# Distributed rail clamps on a long supply bus: limits and scaling of the effective resistance

## Problem

A microcontroller has a small rail clamp in every I/O cell. During a discharge, a current $I$ enters the supply bus at one pad and returns through the clamps. The model rests on these premises:

- Every clamp is on and acts as a linear resistance $R$ from bus to return, with no offset voltage.
- The bus has resistance $r$ between neighbouring pads.
- The return is ideal: it is at zero potential everywhere.
- The current is steady, so capacitance and inductance play no part.

Pads are numbered $n=0,\pm1,\pm2,\dots$ from the stressed pad, $V_n$ is the bus voltage at pad $n$, and $R_\text{eff}=V_0/I$. The resistance between the stressed pad and the bus is not included in $R_\text{eff}$.

(a) State what dimensional analysis gives. (b) Find $R_\text{eff}$ for an infinite bus. (c) Derive the limits in $R$ and $r$ with their leading corrections. (d) Locate the crossovers. (e) Treat a finite number of pads and a change of pad pitch. (f) Evaluate a model microcontroller.

## (a) Dimensional analysis [3 marks]

The network is linear, so $V_0/I$ does not depend on $I$. For an infinite bus the remaining parameters are $R$ and $r$, both resistances. They form one dimensionless group, $\rho=R/r$, and therefore

$$R_\text{eff}=R\,f(\rho).$$

Multiplying both $R$ and $r$ by a factor $c$ leaves $\rho$ unchanged and multiplies $R_\text{eff}$ by $c$. If $R_\text{eff}$ varies locally as $R^{a}r^{b}$, then $a+b=1$. The function $f$ has to come from the circuit equations.

## (b) Infinite bus [7 marks]

**Away from the stressed pad.** Kirchhoff's current law at $n\neq0$ reads

$$\frac{V_{n+1}-2V_n+V_{n-1}}{r}=\frac{V_n}{R}.$$

The solution that stays bounded on both sides is $V_n=V_0\lambda^{|n|}$ with $0<\lambda<1$ and

$$\lambda+\frac1\lambda-2=\frac rR .$$

Writing $\lambda=e^{-\kappa}$ with $\kappa>0$ turns this into

$$\sinh\frac{\kappa}{2}=\frac12\sqrt{\frac rR}.$$

**At the stressed pad.** The current divides between the local clamp and two bus segments:

$$I=\frac{V_0}{R}+\frac{2V_0(1-\lambda)}{r}.$$

Since $r/R=(1-\lambda)^2/\lambda$,

$$\frac{Ir}{V_0}=\frac{(1-\lambda)^2}{\lambda}+2(1-\lambda)=\frac1\lambda-\lambda=2\sinh\kappa .$$

With $\sinh\kappa=2\sinh(\kappa/2)\cosh(\kappa/2)=\sqrt{r/R}\,\sqrt{1+r/(4R)}$ this gives

$$\boxed{R_\text{eff}=\frac{r}{2\sinh\kappa}=\frac{R}{\sqrt{1+4R/r}}}$$

so that $f(\rho)=(1+4\rho)^{-1/2}$.

**Check by current conservation.** Clamp $n$ carries the fraction $f\lambda^{|n|}$ of $I$. The fractions sum to $f(1+\lambda)/(1-\lambda)=f\coth(\kappa/2)$. From the expression for $\sinh(\kappa/2)$, $\tanh(\kappa/2)=(1+4R/r)^{-1/2}=f$, so the sum is 1.

## (c) Limits in $R$ and $r$ [7 marks]

Squaring and inverting the result gives

$$\frac1{R_\text{eff}^2}=\frac1{R^2}+\frac{1}{\left(\tfrac12\sqrt{rR}\right)^2}.$$

The two limiting laws, $R$ and $\tfrac12\sqrt{rR}$, add in inverse squares. Each is therefore an upper bound on $R_\text{eff}$, and the smaller one dominates.

**Isolated-clamp regime, $R\ll r/4$.** Expanding $(1+4R/r)^{-1/2}$ in $R/r$,

$$R_\text{eff}=R\left[1-\frac{2R}{r}+O\!\left(\frac{R^2}{r^2}\right)\right].$$

The correction has a direct circuit meaning. To this order each neighbouring pad is at zero potential, so two resistances $r$ lie in parallel with $R$. Then $1/R_\text{eff}\approx1/R+2/r$, which gives the same term. The voltage ratio between neighbours is $\lambda=(R/r)[1-2R/r+\dots]$.

**Shared-clamp regime, $R\gg r/4$.** Taking $4R/r$ out of the root,

$$R_\text{eff}=\frac{\sqrt{rR}}{2}\left(1+\frac{r}{4R}\right)^{-1/2}=\frac{\sqrt{rR}}{2}\left[1-\frac{r}{8R}+O\!\left(\frac{r^2}{R^2}\right)\right].$$

The decay constant is $\kappa=\sqrt{r/R}\,[1-r/(24R)+\dots]$, so the voltage falls by a factor $e$ over about $\sqrt{R/r}$ pads.

**Bounds.** The function $(1+u)^{-1/2}$ is convex for $u>0$ and lies above its tangent $1-u/2$. Hence both truncated expansions are lower bounds on $R_\text{eff}$.

| Parameter taken to its limit | Other held fixed | Leading law | Relative correction |
|---|---|---|---|
| $R\to0$ | $r$ | $R$ | $-2R/r$ |
| $R\to\infty$ | $r$ | $\tfrac12\sqrt{rR}$ | $-r/(8R)$ |
| $r\to0$ | $R$ | $\tfrac12\sqrt{rR}$ | $-r/(8R)$ |
| $r\to\infty$ | $R$ | $R$ | $-2R/r$ |

## (d) Crossovers [4 marks]

The limiting laws meet where $R=\tfrac12\sqrt{rR}$, that is, at

$$R=\frac r4,\qquad R_\text{eff}=\frac{R}{\sqrt2}.$$

The local exponents show how the change proceeds:

$$a=\frac{\partial\ln R_\text{eff}}{\partial\ln R}=\frac{1+2\rho}{1+4\rho},\qquad b=\frac{\partial\ln R_\text{eff}}{\partial\ln r}=\frac{2\rho}{1+4\rho}.$$

They satisfy $a+b=1$, as part (a) requires. As $\rho$ rises from zero to infinity, $a$ falls from 1 to $1/2$ and $b$ rises from 0 to $1/2$. At the crossover $a=3/4$ and $b=1/4$.

The width of the crossover follows from a tolerance $\delta$, the fraction by which a limiting law may exceed $R_\text{eff}$:

- The law $R$ qualifies if $\sqrt{1+4\rho}-1\le\delta$, or $\rho\le\rho_1=\tfrac14[(1+\delta)^2-1]$.
- The law $\tfrac12\sqrt{rR}$ qualifies if $\sqrt{1+1/(4\rho)}-1\le\delta$, or $\rho\ge\rho_2=\dfrac{1}{4[(1+\delta)^2-1]}$.

For $\delta=$ 0.1 the limits are $\rho_1=$ 0.0525 and $\rho_2=$ 1.19. Between them neither limiting law meets the tolerance.

The full result bends from the law $R$ to the law $\tfrac12\sqrt{rR}$ as $\rho$ rises, and lies visibly below both where they cross. Plotted is $R_\text{eff}/R$ against $\rho=R/r$ for the infinite bus, with vertical lines at $\rho_1$ and $\rho_2$ for $\delta=$ 0.1.

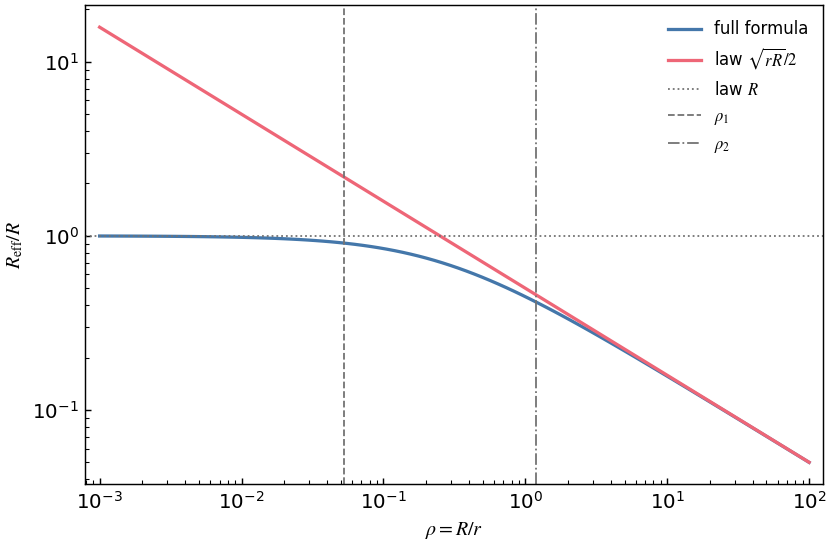

## (e) Number of pads and pad pitch [5 marks]

**Finite bus.** Let the stressed pad have $M\ge1$ pads on each side, $N=2M+1$ in all, with open bus ends. An open end is equivalent to a fictitious next pad at the same voltage, $V_{M+1}=V_M$. The solution is then

$$V_n=V_0\,\frac{\cosh[\kappa(M+\tfrac12-|n|)]}{\cosh[\kappa(M+\tfrac12)]}.$$

Putting it into the current balance at $n=0$, with $r/R=2\cosh\kappa-2$, gives

$$R_N=\frac{r}{2\sinh\kappa}\coth\frac{N\kappa}{2}=R_\text{eff}\coth\frac{N\kappa}{2}.$$

*Long bus, $N\kappa\gg1$.* Expanding the hyperbolic cotangent,

$$R_N=R_\text{eff}\left[1+2\lambda^{N}+O(\lambda^{2N})\right].$$

This is the meaning of "deep inside a long bus": the missing pads change the result by a relative amount of leading order $2\lambda^N$.

*Short bus, $N\kappa\ll1$.* Here $\coth y=1/y+y/3+\dots$ with $y=N\kappa/2$. Keeping all terms of relative order $\kappa^2$, including those from $r=R(\kappa^2+\kappa^4/12+\dots)$ and $\sinh\kappa=\kappa+\kappa^3/6+\dots$,

$$R_N=\frac RN\left[1+\frac{N^2-1}{12}\,\frac rR+\dots\right].$$

All $N$ clamps are then in parallel to leading order. The behaviour as $r\to0$ depends on whether $N$ is finite: at fixed $N$ the resistance tends to $R/N$, whereas on the infinite bus it tends to zero as $\sqrt r$. Likewise, for $R\to\infty$ at fixed $N$ and $r$, the growth is linear in $R$.

*Crossover.* For $r\ll R$ the laws $R/N$ and $\tfrac12\sqrt{rR}$ meet at $N=2\sqrt{R/r}$. Pads added well beyond this number leave $R_N$ near $R_\text{eff}$.

**Pad pitch.** Let the bus have resistance $s$ per length and the clamps a total conductance $g$ per length. At pitch $p$, $r=sp$ and $R=1/(gp)$, so for the infinite bus

$$R_\text{eff}=\frac12\sqrt{\frac sg}\left(1+\frac{sgp^2}{4}\right)^{-1/2}=\frac12\sqrt{\frac sg}\left[1-\frac{sgp^2}{8}+\dots\right].$$

For fine pitch the leading term is independent of $p$. The crossover $R=r/4$ lies at $p=2/\sqrt{sg}$. At fixed $s$ and $g$, a finer division of the clamps raises the resistance seen at a clamped pad towards $\tfrac12\sqrt{s/g}$.

## (f) Numbers for a model microcontroller [4 marks]

Take an assumed clamp resistance $R=$ 10 Ω and an assumed bus resistance $r=$ 0.5 Ω between pads. The stress current is 1.3 A, and the stressed pad has 12 pads on each side. The results below belong to this model.

**Regime.** The group is $\rho=$ 20, above $\rho_2$, so the clamps share the current. The local exponents are $a=$ 0.506 and $b=$ 0.494.

| Quantity | Value |
|---|---|
| Leading law $\tfrac12\sqrt{rR}$ | 1.1180 Ω |
| Leading law with its correction | 1.1110 Ω |
| Full formula $R_\text{eff}$ | 1.1111 Ω |
| Finite bus $R_N$ | 1.1195 Ω |
| Bus voltage $IR_N$ at the stressed pad | 1.46 V |

The full formula lies between the first two rows, as the bounds in part (c) demand. The finite bus exceeds the infinite one by 0.76 %.

**Sharing.** On the infinite bus the clamp at the stressed pad carries 11.1 % of the current. The voltage falls by a factor $e$ over $1/\kappa=$ 4.48 pads. The estimate $2\sqrt{R/r}$ places the crossover in pad number at 8.94, below the 25 pads present.

**Design changes, infinite bus.**

| Change | New $R_\text{eff}$ | Ratio to original |
|---|---|---|
| $R$ halved | 0.781 Ω | 0.703 |
| $r$ halved | 0.788 Ω | 0.709 |
| Both halved | 0.556 Ω | 0.500 |
| Pitch halved at fixed $s$ and $g$ ($R$ doubled, $r$ halved) | 1.12 Ω | 1.00 |

Halving one resistance alone gives a ratio near $1/\sqrt2$, as the square-root law predicts. Halving $R$ gains slightly more than halving $r$, because $a>b$ at every finite $\rho$. Halving both halves $R_\text{eff}$, which part (a) established without solving the circuit.